\section*{Fluorine atoms on polysilicon and thermal oxide: two parameters from five depth pairs}

\textbf{Problem.} I want the spontaneous selectivity of a polysilicon gate etch over thermal oxide at 250 K, and the energy that sets its temperature dependence. A polysilicon piece and an oxide piece lie side by side at the same temperature, are exposed to F atoms for the same time without ion bombardment, and neither film is etched through. The exposure is not known and may differ from run to run. The data below were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{rrr}
$T$ (K) & $h_{\mathrm{Si}}$ (nm) & $h_{\mathrm{ox}}$ (nm) \\
\hline
210 & 412 & 3.63 \\
230 & 388 & 4.84 \\
250 & 405 & 6.13 \\
270 & 396 & 7.83 \\
290 & 379 & 8.42
\end{tabular}
\end{center}

The error data, also made for the exercise, are standard deviations:
\begin{itemize}
\item 2\,\% for each polysilicon depth and 3\,\% for each oxide depth, independent and with rounding included;
\item 2\,\% for a calibration factor $1+c$ common to all oxide depths;
\item 2 K for a thermometer offset $\delta$ common to all runs, the true temperature being $T+\delta$.
\end{itemize}
All errors have zero mean, and $c$, $\delta$ and the depth errors are independent of each other. I look for the activation energy difference, the prefactor ratio and the selectivity at a true temperature of 250 K, each with its error.

\textbf{What the data can determine.} I take the gas at the temperature of the films, and etch rates that are linear in the atom flux. The flux is proportional to $n\sqrt{T}$, where $n$ is the F atom density, so for $j=\mathrm{Si},\mathrm{ox}$
\begin{equation}
R_j=A_j\,n\sqrt{T}\,e^{-E_j/kT},
\end{equation}
with $A_j$ and $E_j$ constant. At fixed $T$ the depth is the time integral,
\begin{equation}
h_j=A_j\sqrt{T}\,e^{-E_j/kT}\int n\,dt .
\end{equation}
The integral and $\sqrt{T}$ are the same for both films and cancel in the selectivity:
\begin{equation}
S=\frac{h_{\mathrm{Si}}}{h_{\mathrm{ox}}}=\rho\,e^{\Delta E/kT},\qquad
\rho=\frac{A_{\mathrm{Si}}}{A_{\mathrm{ox}}},\qquad
\Delta E=E_{\mathrm{ox}}-E_{\mathrm{Si}} .
\end{equation}
Hence
\begin{equation}
\frac{d\ln S}{d(1/T)}=\frac{\Delta E}{k}.
\end{equation}
The separate energies stay undetermined. If I add $\epsilon$ to both $E_j$ and multiply the unknown exposure of each run by $e^{\epsilon/kT}$, every depth is unchanged.

\textbf{The fit.} With $u=1/kT$ and $y=\ln S$ the model is a straight line, $y=\ln\rho+\Delta E\,u$. To first order a relative depth error is an error of the logarithm, so each $y_i$ has the same random standard deviation
\begin{equation}
\sigma=\sqrt{\sigma_{\mathrm{Si}}^2+\sigma_{\mathrm{ox}}^2}=0.0361,
\end{equation}
where $\sigma_{\mathrm{Si}}$ and $\sigma_{\mathrm{ox}}$ are the relative errors of the depths. Equal errors mean equal weights, and I minimise $\sum_i(y_i-\ln\rho-\Delta E\,u_i)^2$. The derivative with respect to $\ln\rho$ vanishes when the line passes through the means $(\bar u,\bar y)$. The derivative with respect to $\Delta E$ then gives
\begin{equation}
\Delta E=\sum_i w_i y_i,\qquad w_i=\frac{u_i-\bar u}{D},\qquad D=\sum_i(u_i-\bar u)^2 ,
\end{equation}
where $\sum_i w_i=0$ has removed $\bar y$. The intercept is $\ln\rho=\bar y-\Delta E\,\bar u$. At the working point $u_*=1/kT_*$, with $T_*=250$ K,
\begin{equation}
\ln S_*=\bar y+\Delta E\,(u_*-\bar u).
\end{equation}
The five depth pairs yield
\begin{equation}
\Delta E=61.1\ \mathrm{meV},\qquad \rho=3.79,\qquad S_*=64.7.
\end{equation}
The slope against $1/T$ is $\Delta E/k=709$ K. The fitted $\Delta E$ is positive, so cooling raises the selectivity; at $T_*$ the rise is $\Delta E/kT_*^2$, or 1.1\,\% per kelvin.

As a check on the line I form the sum of squared residuals divided by $\sigma^2$, which is 3.13. For a correct line and independent Gaussian errors of the $y_i$ this sum has mean $5-2=3$ and standard deviation $\sqrt6$. My value lies within one standard deviation of the mean.

The logarithm of the selectivity, $y=\ln S$, is plotted against $u=1/kT$ for the five depth pairs, together with the fitted line for $\Delta E=61.1$ meV and $\ln\rho=1.33$. The line rises towards larger $u$, that is, towards lower temperature, and the points lie alternately above and below it. The vertical line marks the working point $u_*$ at 250 K.

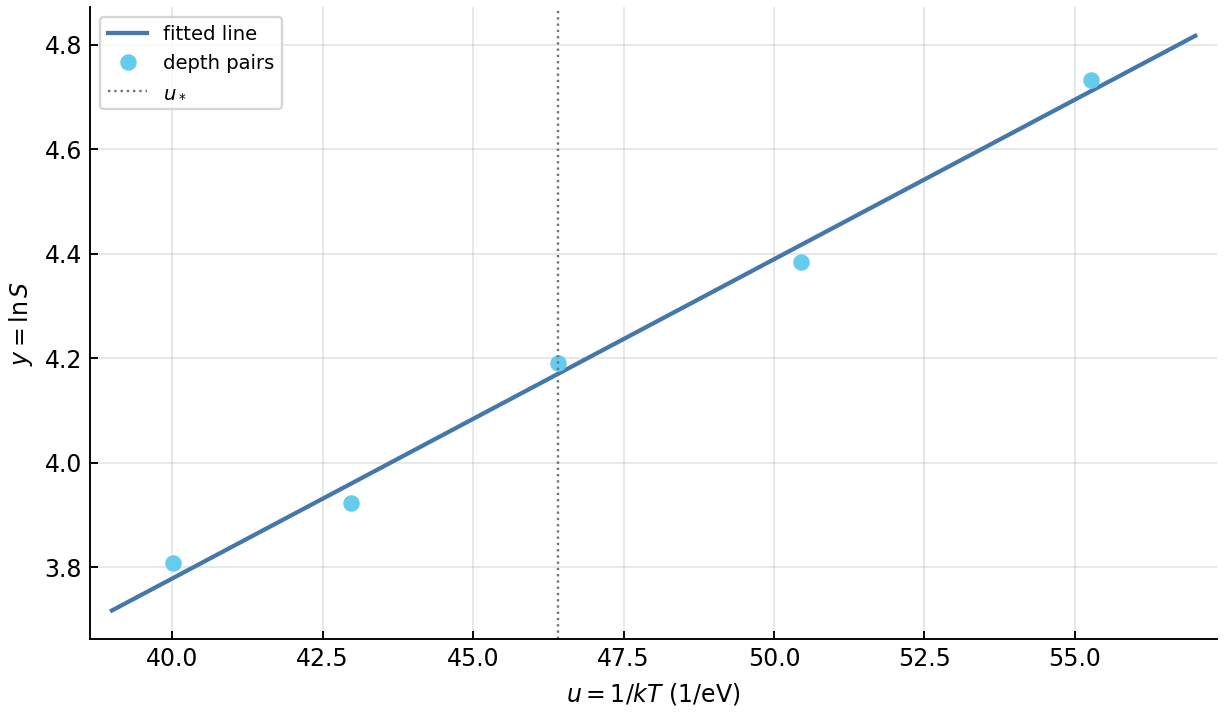

\textbf{How errors carry through.} $\Delta E$, $\ln\rho$ and $\ln S_*$ are linear in the $y_i$. A set of shifts $\delta y_i$ therefore produces
\begin{equation}
\delta\Delta E=\sum_i w_i\,\delta y_i,\qquad
\delta\ln S_*=\sum_i g_i\,\delta y_i,\qquad
g_i=\frac15+(u_*-\bar u)\,w_i ,
\end{equation}
and $\delta\ln\rho$ follows from the second formula with $u_*$ replaced by 0, because the prefactor ratio is the extrapolation to $1/T=0$.

\emph{Random depth errors.} They are independent, so their squares add. With $\sum_i w_i=0$ and $\sum_i w_i^2=1/D$,
\begin{equation}
\sigma_{\Delta E}=\frac{\sigma}{\sqrt D},\qquad
\sigma_{\ln S_*}=\sigma\sqrt{\frac15+\frac{(u_*-\bar u)^2}{D}},\qquad
\sigma_{\ln\rho}=\sigma\sqrt{\frac15+\frac{\bar u^2}{D}} .
\end{equation}
These are 3.0 meV, 0.016 and 0.14. The errors of slope and intercept are correlated, with covariance $-\sigma^2\bar u/D$. Had I dropped it and combined the two as independent, I would have assigned $\ln S_*$ a random error of 0.20 instead of 0.016.

\emph{Oxide calibration.} Every $y_i$ shifts by $-\ln(1+c)\simeq -c$. Since $\sum_i w_i=0$ and $\sum_i g_i=1$, $\Delta E$ does not move, while $\ln S_*$ and $\ln\rho$ both shift by $-c$.

\emph{Thermometer offset.} To first order $1/k(T+\delta)=u-k\delta\,u^2$, so $\delta y_i=-\Delta E\,k\delta\,u_i^2$ and
\begin{equation}
\delta\Delta E=-\Delta E\,k\delta\sum_i w_iu_i^2,\qquad
\delta\ln S_*=-\Delta E\,k\delta\sum_i g_iu_i^2 .
\end{equation}
One standard deviation of $\delta$ moves $\Delta E$ by 1.0 meV, $\ln S_*$ by 0.023 and, with $u_*$ replaced by 0, $\ln\rho$ by 0.024 in magnitude.

\textbf{Result.} The three sources are independent, so I add their contributions in quadrature:
\begin{align}
\Delta E&=61.1\pm 3.2\ \mathrm{meV},\\
\ln\rho&=1.33\pm 0.14,\\
S_*&=64.7\pm 2.2.
\end{align}
The random depth errors contribute most to $\Delta E$, and the thermometer offset contributes most to $S_*$. 

For the gate, suppose an overetch at $T_*$ whose exposure would remove a further 30 nm of polysilicon. Oxide that receives the same flux loses
\begin{equation}
\frac{30\ \mathrm{nm}}{S_*}=0.463\pm 0.016\ \mathrm{nm},
\end{equation}
because the reciprocal has the same relative error as $S_*$ to first order. This carries over to the gate when the overetch is also free of ion bombardment and its two films have the same $A_j$ and $E_j$ as the test pieces.